A two-dimensional electron gas in GaAs scatters off charges spread uniformly, at uncorrelated positions, through the material on both sides. In the Born approximation with static screening, adding ever more distant charges leaves the mobility at a finite limit, but the quantum scattering rate $1/\tau_q$ never settles. Use the map to explain why one limit exists and the other does not. Both axes are logarithmic and the rates are per unit $\ln|z|$ and $\ln\theta$, so equal areas of equal grey contribute equally.

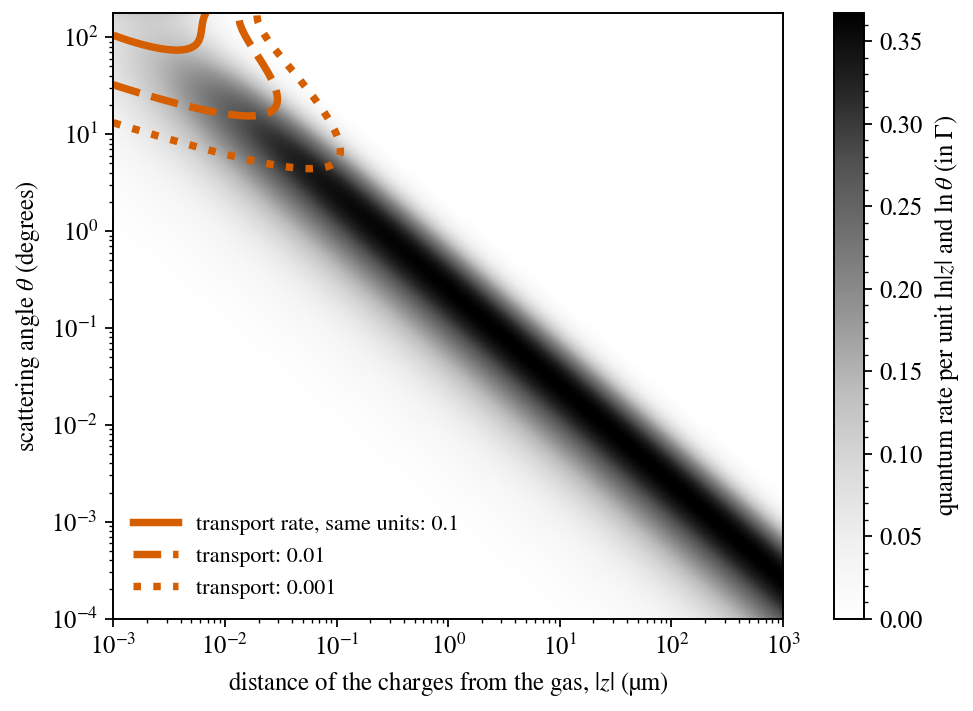

**Given.** Fermi wavenumber $k_F=0.112$ nm⁻¹; rate unit $\Gamma=1/(206.5\ \text{ps})$; $\tau_q=37.0$ ps when only charges within 1 µm are counted. The quantum rate (grey) counts every scattering event equally. The transport rate (orange) weights each by $1-\cos\theta$.

**(a) What does each further decade of distance add to the quantum rate?**

Follow the dark band to the right from 1 µm. For each decade in distance it drops one decade in angle, with no change in width or darkness. The product $\theta|z|$ is therefore the natural variable.

The reason is smoothing. A charge at distance $|z|$ produces a potential in the plane whose Fourier components fall as $e^{-q|z|}$, and small-angle scattering needs $q\simeq k_F\theta$. For distant charges, screening leaves the remaining strength constant. Squaring the potential, and counting charges and final states per logarithmic interval, gives the grey density

$$\Gamma\,u\,e^{-u},\qquad u=2k_F\theta|z|.$$

It peaks at $u=1$. Test this: read the angle at the centre of the band at 10 µm, convert it to radians and multiply by 10 µm. You should find about $1/(2k_F)=4.5$ nm.

Now sum vertically through the band:

$$\Gamma\int_0^\infty u\,e^{-u}\,\frac{du}{u}=\Gamma .$$

Distance has dropped out. Each decade adds $\Gamma\ln 10=2.303\,\Gamma$, and the three decades from 1 µm to 1 mm add $6.91\,\Gamma$:

$$\frac1{\tau_q}=\frac1{37.0}+\frac{6.91}{206.5}=0.0605\ \text{ps}^{-1},\qquad \tau_q=16.5\ \text{ps}.$$

A thousandfold thicker slab has only roughly halved $\tau_q$, but nothing stops the decline.

**(b) Why does the transport rate converge?**

At small angles $1-\cos\theta\simeq\theta^2/2$. With $\theta=u/(2k_F|z|)$, the transport density becomes

$$\Gamma\,\frac{u^3e^{-u}}{8k_F^2z^2}.$$

The weight does two things. It moves the maximum from $u=1$ to $u=3$, and it brings in a factor $1/z^2$.

The first effect is visible at the rightmost point of the dotted contour, which marks the angle that contributes most to transport at that distance. Compare its height with the centre of the grey band directly below: the angles differ by a factor of about three. The events that limit the mobility are thus not the most frequent ones, even among charges at a single distance.

The second effect sets the spacing of the contours. From the dashed to the dotted tip the density falls tenfold, so a pure $1/z^2$ law predicts a distance ratio of $\sqrt{10}\simeq3.2$. The tips lie near 0.03 and 0.11 µm, a ratio of about 3.7. The difference comes mainly from the nearer charges, which scatter through larger $q$. There the strength is no longer constant: the bare Coulomb potential falls with $q$, and the weakening of screening no longer fully makes up for it.

Summing over angle and then over all charges beyond $L$ gives

$$\Gamma\int_L^\infty\frac{dz}{z}\,\frac{1}{4k_F^2z^2}=\frac{\Gamma}{8k_F^2L^2}.$$

For $L=1$ µm this is $1.0\times10^{-5}\,\Gamma$, against a full transport rate of $0.597\,\Gamma$.

**(c) What may be concluded about a real electron?**

The mobility limit exists because remote charges disturb the phase of the electron wave while hardly turning its direction. The limiting value is less secure than its existence: the region enclosed by the solid contour lies closer than $1/k_F\simeq9$ nm, where the Born approximation is doubtful.

The missing limit of $1/\tau_q$ does not mean instant decay. A constant golden-rule rate needs time to become established, and for slabs much thicker than a few micrometres perturbation theory ends first, at about 32 ps for this gas. The 16.5 ps in (a) is therefore a golden-rule number for an idealized slab, not a physical decay time.